Internal scattering in a diffuse-walled silicon nanowire

The starting result

A long round wire of diameter D has fully diffuse walls and no scattering inside. In the gray model, with heat capacity C per volume and one isotropic speed v, its conductivity is k₀ = CvD/3. This guide drops one assumption, the absence of internal scattering, and derives the first correction.

Where the assumption enters

Let the wire be infinite along z, with a small constant gradient G = −dT/dz. Write θ for the angle between a phonon's direction and the z axis. Internal collisions relax phonons to the isotropic local equilibrium, with mean free path Λ.

Let φ be the deviation from local equilibrium, expressed as a temperature. The steady Boltzmann equation for a path of length s that starts at the wall is

dφ/ds = G cosθ − φ/Λ.

Pause and predict: what is φ at the start of the path?

It is zero. The deviation is odd in cosθ, so the phonons arriving at a wall point carry no net excess energy. A diffuse wall that conserves energy therefore re-emits them isotropically at the local temperature. The solution is

φ = G cosθ · Λ(1 − e^(−s/Λ)).

Without internal scattering, Λ → ∞ and the last factor becomes s. This is the step where the assumption enters.

From paths to conductivity

Let b be the path's projection on the cross-section, so s = b/sinθ. Define the effective mean free path ℓ by k = Cvℓ/3, with k averaged over the cross-section. Summing the heat flux over directions gives

ℓ = 3Λ⟨I(b/Λ)⟩,
I(a) = ∫₀^(π/2) cos²θ sinθ (1 − e^(−a/sinθ)) dθ.

The brackets average over the disk. For a chord of length D cosα,

⟨F⟩ = (2/(πD)) ∫_(−π/2)^(π/2) cosα dα ∫₀^(D cosα) F(b) db.

This gives ⟨b⟩ = 4D/(3π). For Λ → ∞, I(a) → πa/4, so ℓ = (3π/4)⟨b⟩ = D, which recovers k₀.

Pause and predict: can you get the correction by expanding the exponential one order further?

The next term would contain ∫ cos²θ/sinθ dθ, which diverges logarithmically at θ = 0. Phonons travelling nearly along the axis have paths longer than Λ, however large Λ is. A logarithm must appear.

Taming the divergence

Differentiate I twice and use cos²θ = 1 − sin²θ:

I″(a) = −∫₀^(π/2) (1/sinθ − sinθ) e^(−a/sinθ) dθ.

In the first part, substitute sinθ = 1/cosh u. It becomes ∫₀^∞ e^(−a cosh u) du = K₀(a), a modified Bessel function. For small a, K₀(a) → ln(2/a) − γ, where γ is Euler's constant. The second part tends to 1. Hence

I″(a) = −[ln(2/a) − γ − 1] + O(a).

Integrate twice with I(0) = 0 and I′(0) = π/4:

I(a) = πa/4 − (a²/2)[ln(2/a) + 1/2 − γ] + O(a³).

Pause and predict: which two disk averages do you need now?

They are ⟨b²⟩ and ⟨b² ln(D/b)⟩. The first is D²/4. For the second, the integral along a chord of length c is (c³/3)[ln(D/c) + 1/3]. With

∫_(−π/2)^(π/2) cos⁴α ln(1/cosα) dα = (3π/8)(ln 2 − 7/12),

the average is

⟨b² ln(D/b)⟩ = (D²/4)(ln 2 − 1/4).

The first correction

Insert both averages, writing ln(2Λ/b) = ln(2Λ/D) + ln(D/b):

k/k₀ = 1 − (3D/(8Λ))[ln(4Λ/D) + 1/4 − γ] + O(D²/Λ²).

How large it is at 20 K

Take D = 100 nm and T = 20 K. For a gray model of the silicon wire, assume Λ = 10000 nm and three linear, isotropic phonon branches with an assumed common speed v = 6000 m/s. With no frequency cutoff, the heat capacity is

C = (2π²/5) kB (kB T/(ħv))³.

The uncorrected conductivity is k₀ = 0.906 W/(m K). The first correction lowers it by 2.12 %, or 0.0192 W/(m K). Integrating the expression for ℓ without expansion gives a reduction of 2.13 %. These values belong to the model with its assumed Λ and v.

Pause and predict: would adding the rates, 1/ℓ = 1/D + 1/Λ, give the same first correction?

No. That rule gives a first-order reduction of D/Λ, here 1 %. The derived correction is 2.12 times as large. The logarithm makes the difference: it records the long, nearly axial paths that internal scattering cuts short.

Does the rule of adding rates come closer to the derived correction when internal scattering becomes weaker? The plot shows both first-order reductions of the conductivity against Λ, with D fixed at 100 nm. Both shrink as Λ grows, but the derived one shrinks more slowly, so the ratio between them keeps growing.

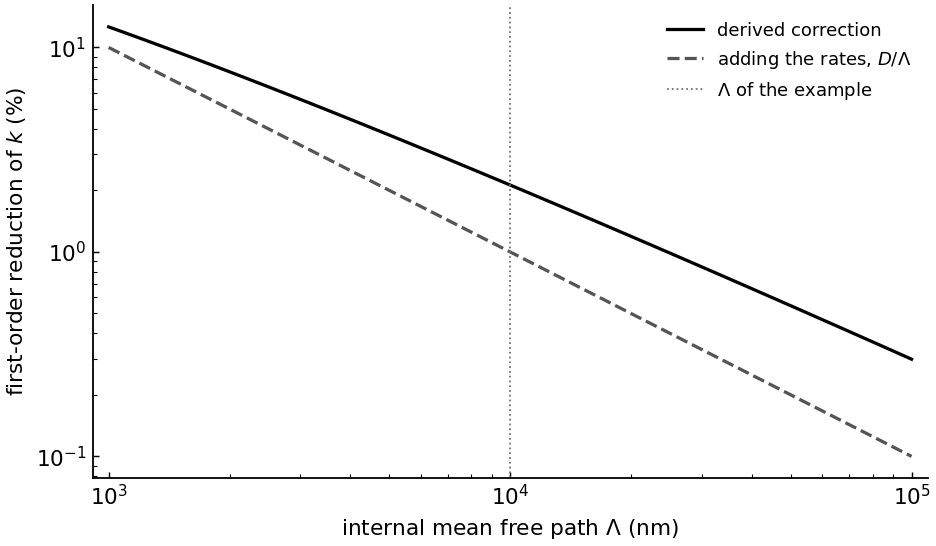

